\section*{Stuck cells known to the writer: capacity and scaling}

A binary memory with a fraction $p$ of stuck cells, and no other noise, stores $1-p$ bits per cell if the writer knows the positions and values of the stuck cells. The reader does not need to know them.

\subsection*{Model and dimensionless groups}

A block has $n$ cells, each stuck independently with probability $0<p<1$. A stuck cell reads 1 with probability $q$ and 0 otherwise, whatever is written. The other cells are free and return the written bit. With $u=1-p$, the number $d$ of stuck cells has the distribution
\begin{equation}
P(d)=\binom{n}{d}p^d u^{n-d},
\end{equation}
with mean $np$, variance $npu$ and third cumulant $npu(1-2p)$.

The message consists of $k$ uniformly random bits, independent of the defects. The redundancy is $r=n-k$, and $\rho=r/n$. Failure probabilities are averaged over messages and defects, and $\varepsilon$ is their target value. The capacity $C$ is the supremum of the rates $k/n$ at which failure can be made to vanish as $n\to\infty$.

The parameters $n$, $p$, $q$, $\rho$ and $\varepsilon$ are pure numbers. In this model, voltages, resistances and forming times can affect $C$ through $p$ and $q$ alone. A square lattice of pitch $a$ adds one length, so the information per area is $C/a^2$.

\subsection*{Two bounds fix the capacity}

For given defects the block can show $2^{n-d}$ patterns. At most that many of the $2^k$ messages can be read correctly, even by a reader who knows the defects. Failure therefore has probability at least $1-2^{r-d}$.

For an upper bound, use a linear coset code. Draw a $k\times n$ matrix $H$ of independent fair bits, and let the reader decode the stored pattern $y$ as $m=Hy$, modulo 2. Splitting the columns into free (F) and stuck (S) cells, the writer must solve
\begin{equation}
H_F\,y_F=m+H_S\,y_S \pmod 2 .
\end{equation}
A solution exists if $H_F$ has rank $k$. Each of the $2^k-1$ nontrivial combinations of its rows vanishes with probability $2^{-(n-d)}$, so by the union bound the rank is deficient with probability below $2^{d-r}$. Some fixed $H$ does at least as well as the average. The least attainable failure probability thus lies between
\begin{equation}\label{eq:bounds}
\varepsilon_-=\sum_{d=0}^n P(d)\max(0,1-2^{r-d}),\qquad
\varepsilon_+=\sum_{d=0}^n P(d)\min(1,2^{d-r}).
\end{equation}
By the law of large numbers, $\varepsilon_+\to0$ for fixed $\rho>p$ and $\varepsilon_-\to1$ for fixed $\rho<p$. Hence
\begin{equation}
C=1-p
\end{equation}
for every $q$, whether or not the reader knows the defects.

\subsection*{Small and large defect fractions}

$C$ is linear in $p$, with no correction at either end. To measure what the writer's knowledge is worth, suppose that neither side knows the defects. By Shannon's theorem the capacity $C_q$ is then the maximum mutual information of one cell. Let $h(x)=-x\log_2x-(1-x)\log_2(1-x)$.

For $q=1/2$ the cell is a symmetric channel with error probability $p/2$. For $q=0$, writing 1 with probability $w$ gives the information $h(uw)-w\,h(p)$, which peaks at $uw=1/(1+2^{h(p)/u})$. Thus
\begin{equation}
C_{1/2}=1-h(p/2),\qquad C_0=\log_2\!\left(1+u\,p^{p/u}\right).
\end{equation}
For $p\to0$, use $h(x)=x\log_2(e/x)+O(x^2)$ and $\ln(u\,p^{p/u})=-p\ln(e/p)+O(p^2\ln p)$:
\begin{equation}\label{eq:smallp}
C_{1/2}=1-\frac p2\log_2\frac{2e}{p}+O(p^2),\qquad
C_0=1-\frac p2\log_2\frac ep+O(p^2\ln^2p).
\end{equation}
The loss per stuck cell grows logarithmically as defects become rare, whereas the informed writer loses one bit.

For $u\to0$, expand $h$ about $1/2$ and use $u\,p^{p/u}=(u/e)[1+u/2+O(u^2)]$:
\begin{equation}
C_{1/2}=\frac{u^2}{2\ln2}\left[1+\frac{u^2}{6}+O(u^4)\right],\qquad
C_0=\frac{u}{e\ln2}\left[1+\frac{1-e^{-1}}{2}\,u+O(u^2)\right].
\end{equation}
So $C_{1/2}/C$ tends to zero, while $C_0/C$ tends to $1/(e\ln2)=0.531$.

The capacity per cell is plotted against the stuck fraction $p$, as the straight line $C=1-p$ for an informed writer and any $q$, and as the full expressions $C_0$ and $C_{1/2}$ when neither side knows the defects. Both uninformed curves fall more steeply than $C$ at small $p$ and stay below it, with random stuck values costing the most. As $p\to1$, $C_0$ approaches the line $u/(e\ln2)$, while $C_{1/2}$ vanishes quadratically in $u$.

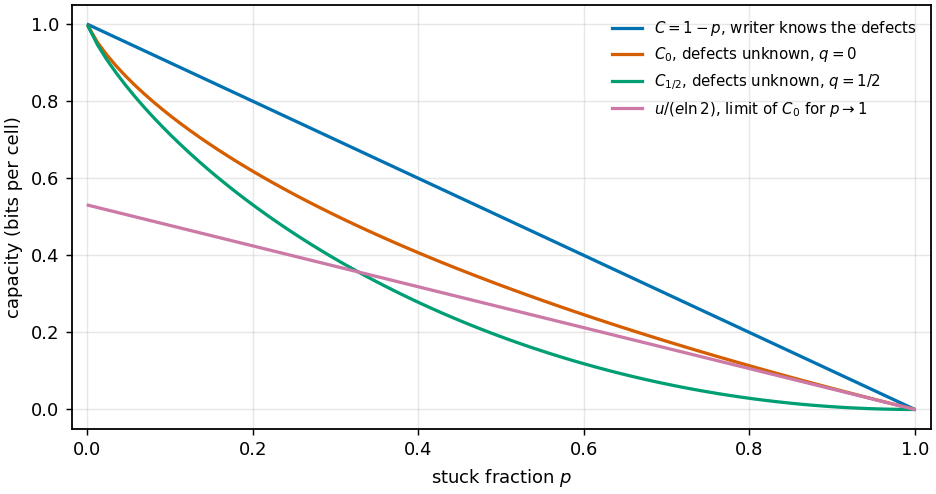

\subsection*{Long blocks}

Let $r_\pm$ be the least integers $r$ with $\varepsilon_\pm\le\varepsilon$. The optimal redundancy lies between them. Introduce an independent integer $G\ge0$ with $\Pr(G\ge j)=2^{-j}$, whose mean is 1. Equation~\eqref{eq:bounds} becomes
\begin{equation}
\varepsilon_+=\Pr(d+G\ge r),\qquad \varepsilon_-=\Pr(d-G\ge r+1).
\end{equation}
Fix $p$ and $\varepsilon<1/2$, define $z>0$ by $\varepsilon=\frac12\operatorname{erfc}(z/\sqrt2)$, and let $n\to\infty$. The Cornish--Fisher expansion, with the half-unit continuity correction for integer variables, gives
\begin{equation}\label{eq:long}
\tilde r_\pm=np+z\sqrt{npu}+\frac{(1-2p)(z^2-1)}{6}\pm\frac32 ,
\end{equation}
and $r_\pm$ is $\tilde r_\pm+O(n^{-1/2})$ rounded up. The last term combines the mean of $G$ with the half unit; the higher cumulants of $G$ enter the remainder. In this limit, informing the reader saves at most three cells per block, up to rounding.

The square-root term sets two crossover lengths:
\begin{equation}
\frac{r}{np}\simeq1+\sqrt{\frac{n_1}{n}},\qquad
\frac{k}{nu}\simeq1-\sqrt{\frac{n_2}{n}},\qquad
n_1=\frac{z^2u}{p},\qquad n_2=\frac{z^2p}{u}.
\end{equation}
At $n_1$ the margin for fluctuations equals the mean number of defects, and at $n_2$ it equals the mean number of free cells. The first length diverges as $p\to0$ and the second as $p\to1$. As $\eta\to0$ at fixed $p$ and $\varepsilon$, coming within a fraction $\eta$ of capacity takes $n\simeq n_2/\eta^2$.

\subsection*{Small failure probabilities}

For $0\le\lambda\le1$ we have $\min(1,2^{d-r})\le2^{\lambda(d-r)}$. Summing over $d$ gives
\begin{equation}
\varepsilon_+\le2^{-nE(\rho)},\qquad
E(\rho)=\max_{0\le\lambda\le1}\left[\lambda\rho-\log_2(u+p\,2^\lambda)\right].
\end{equation}
The stationary point $2^\lambda=\rho u/[p(1-\rho)]$ reaches $\lambda=1$ at $\rho_c=2p/(1+p)$, so
\begin{equation}
E(\rho)=\begin{cases}
\rho\log_2\dfrac{\rho}{p}+(1-\rho)\log_2\dfrac{1-\rho}{u}, & p<\rho\le\rho_c,\\[2ex]
\rho-\log_2(1+p), & \rho_c\le\rho<1.
\end{cases}
\end{equation}
Near capacity, with $\delta=\rho-p$,
\begin{equation}
E=\frac{\delta^2}{2pu\ln2}\left[1-\frac{(1-2p)\,\delta}{3pu}+O(\delta^2)\right].
\end{equation}
The weight $P(d)\,2^d$ is proportional to a binomial distribution with mean $n\rho_c$. Above $\rho_c$, therefore, $\varepsilon_+$ is dominated at large $n$ by blocks with $d<r$: they have enough free cells, and the risk is a deficient rank.

The choice $\lambda=1$ shows that any integer $r<n$ at or above
\begin{equation}\label{eq:lin}
r_{\mathrm{lin}}=\log_2(1/\varepsilon)+n\log_2(1+p)
\end{equation}
meets the target. This is the best choice of $\lambda$ for blocks shorter than $n_c=\log_2(1/\varepsilon)/E(\rho_c)$.

\subsection*{Almost perfect and almost dead blocks}

Without redundancy, each stuck cell disagrees with the message with probability $1/2$. Direct writing then attains the lower bound,
\begin{equation}
\varepsilon_-\big|_{r=0}=1-(1-p/2)^n=\frac{np}{2}-\frac{n(n-1)p^2}{8}+O(n^3p^3).
\end{equation}
For small $\varepsilon$, coding becomes necessary at $np\simeq2\varepsilon$. The term $\log_2(1/\varepsilon)$ that survives in \eqref{eq:lin} as $p\to0$ is thus a cost of the random-matrix bound.

At the other end, $k=1$ gives $\varepsilon_-=p^n/2$. For $nu\ll1$ this is $\frac12[1-nu+O(n^2u^2)]$, so even one stored bit is read little better than by guessing.

\subsection*{Numbers for a model TaO$_x$ array}

We assume that unformed cells are stuck at 0, so that $q=0$, and that formed cells are free. The unformed fraction is $p=0.1$, and the pitch is assumed to be 50 nm. All values below belong to this model.

The capacity is $C=0.900$ bits per cell, or $3.60 \times 10^{10}$ bits per cm$^2$. Without the defect map it is $C_0=0.763$, so the map adds 18 per cent. Random stuck values would give $C_{1/2}=0.714$ and leave $C$ unchanged. The expansions \eqref{eq:smallp} give $0.762$ for $C_0$ and $0.712$ for $C_{1/2}$.

For a target $\varepsilon=1 \times 10^{-6}$ per block, $z=4.75$. The crossovers are $n_1=203$, $n_2=2.51$, $\rho_c=0.182$ and $n_c=450$. In the table, $r_\pm$ satisfy their definitions with the full sums \eqref{eq:bounds}, and $\tilde r_\pm$ come from \eqref{eq:long}.

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$n$ & $r_-$ & $\tilde r_-$ & $r_+$ & $\tilde r_+$ & $r_{\mathrm{lin}}$ & $1-r_+/n$\\
\hline
32 & 13 & 12.6 & 25 & 15.6 & 24.3 & 0.219\\
128 & 31 & 30.3 & 38 & 33.3 & 37.5 & 0.703\\
1024 & 150 & 149.4 & 154 & 152.4 & 160.7 & 0.850\\
\hline
\end{tabular}
\end{center}

The two shorter blocks lie below $n_c$, and their $r_+$ equals $r_{\mathrm{lin}}$ rounded up. The longest lies above $n_c$, and $\tilde r_+$ is within two cells of its $r_+$. Its guaranteed rate of 0.850 bits per cell already exceeds $C_0$, the limit for arbitrarily long blocks when neither side knows the defects. Coming within $\eta=0.01$ of capacity takes $n\simeq2.5 \times 10^{4}$ cells per block.